A first-principles calculation of the van der Waals attraction between two silicon-like membranes, each $t = 1$ nm thick and separated by $d = 5$ nm of vacuum, needs the response of a slab at every surface wavevector $q$. Each $q$ is a separate, expensive run. The task is to choose the band of $q$ that gets the expensive treatment and to fill in the rest with limiting formulas, keeping the error this adds to the total energy below 5%.

A continuum model serves as the pilot: flat faces, one oscillator at 4.4 eV, static permittivity $\varepsilon_0 = 12$, and no retardation. Its full slab formula stands in for the expensive runs.

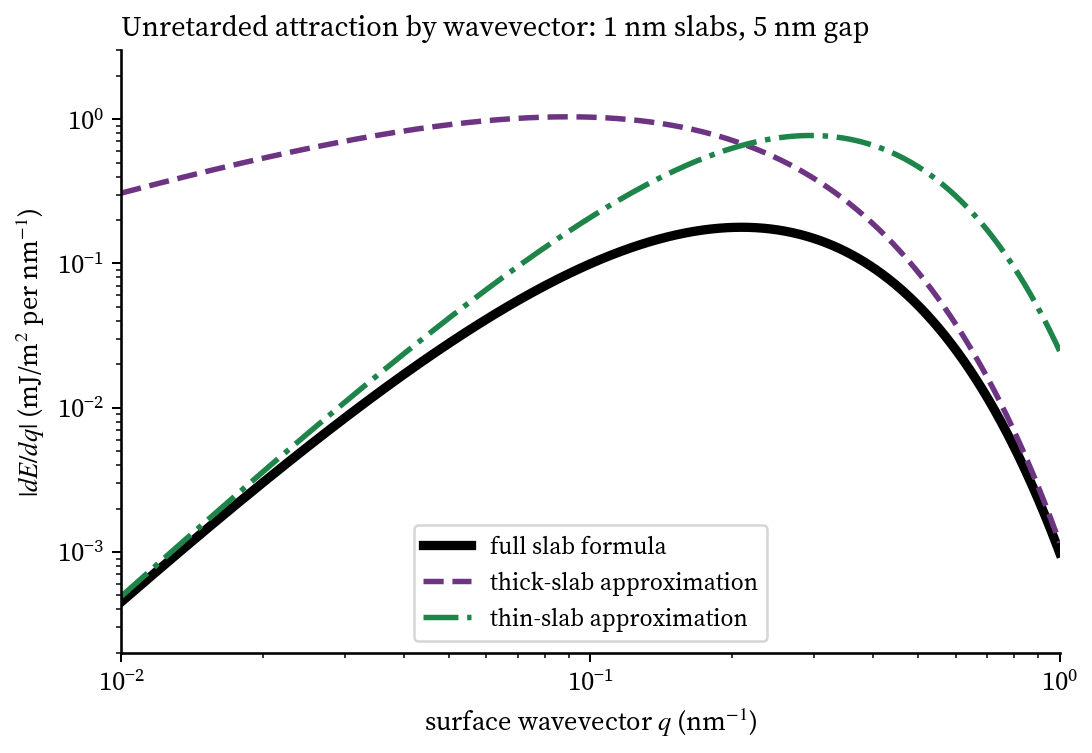

**The options**

- **Thin-slab formula** (green, dash-dotted). The reflection is taken as proportional to $qt$. This is the option for the left edge, where green runs close to black.
- **Thick-slab formula** (purple, dashed). The back face is ignored. This is the option for the right edge, where purple closes in on black.
- **Full slab response** (black). This is needed wherever neither limit is good enough.

**Can one limit do the whole job?**

The energy per area is the integral of a curve over $q$. Over the range drawn, black gives about 0.061 mJ/m², purple 0.27 and green 0.33. The gap is five times the thickness, yet the thin-slab formula gives the worse total.

The permittivity explains this. At zero frequency the thin-slab reflection is $qt(\varepsilon_0^2-1)/(2\varepsilon_0) \approx 6\,qt$. It reaches 1, more than the static reflection of any such slab, already at $q \approx 0.17$ nm⁻¹. The expansion therefore needs $qt \ll 2/\varepsilon_0$, not merely $qt \ll 1$. The thick-slab formula needs $e^{-2qt}$ to be small, which calls for $qt$ of order 1 or more. Between these conditions lies a stretch that belongs to neither limit, and it widens as the permittivity rises.

**Can the two limits be joined without any full runs?**

The natural joint is the point where green and purple cross. Go straight down from there to the black curve and note which part of it you meet. At that wavevector both limits are too large by a factor of nearly four, so their agreement with each other says nothing about their accuracy. Following the lower of the two limits throughout gives about 0.16 mJ/m², still 2.6 times the full result. A full-response band in the middle is unavoidable.

**Setting the lower edge**

Try $q = 0.06$ nm⁻¹. Green stands at about 0.065 and black at about 0.04 mJ/m² per nm⁻¹, an excess of 0.025. Towards smaller $q$ this excess shrinks at least as fast as $q^3$, so its integral is at most about

$$
\frac{0.06 \times 0.025}{4} \approx 0.0004\ \text{mJ/m}^2,
$$

or 0.6% of the total. The local error at the edge is some 60%, but little of the energy lies there.

Moving the edge up to 0.1 nm⁻¹ would save runs. The same estimate, with an excess of about 0.11, then gives 4.5%, almost the whole allowance.

**Setting the upper edge**

Try $q = 0.6$ nm⁻¹ and read the vertical distance from black to purple there, as a difference of values rather than a ratio. Beyond this point the excess falls at least as fast as the gap factor $e^{-2qd}$, whose decay length in $q$ is $1/(2d) = 0.1$ nm⁻¹. Multiplying your difference by 0.1 nm⁻¹ should give about 0.0013 mJ/m², or 2.1% of the total.

Lowering this edge to 0.5 nm⁻¹ fails: the thick-slab patch alone would then cost more than 5%.

**Choice**

| Range of $q$ (nm⁻¹) | Treatment | Added error in energy |
|---|---|---:|
| below 0.06 | thin-slab formula | +0.6% |
| 0.06 to 0.6 | full slab response | none |
| above 0.6 | thick-slab formula | +2.1% |

The patches add just under 3%, leaving a margin of a little over 2 percentage points. Both errors strengthen the attraction, so they add and no cancellation has been assumed. The expensive runs cover one of the two decades drawn.

If more margin is wanted, spend the next runs above 0.6 nm⁻¹, since that side carries most of the remaining error.

**Check before committing**

The margin covers the patching, not the pilot's description of a 1 nm membrane. Run the first-principles response at the two edges first and compare it with the limiting formulas, using the same material's data. Then repeat the two estimates with the new differences, and with a new total once the band is filled. If their sum exceeds 5%, widen the band on the side that contributes more.

The edges belong to this gap. At a larger $d$ the factor $e^{-2qd}$ moves the weight towards smaller $q$: the thick-slab patch then matters less, and the lower edge has to be set again.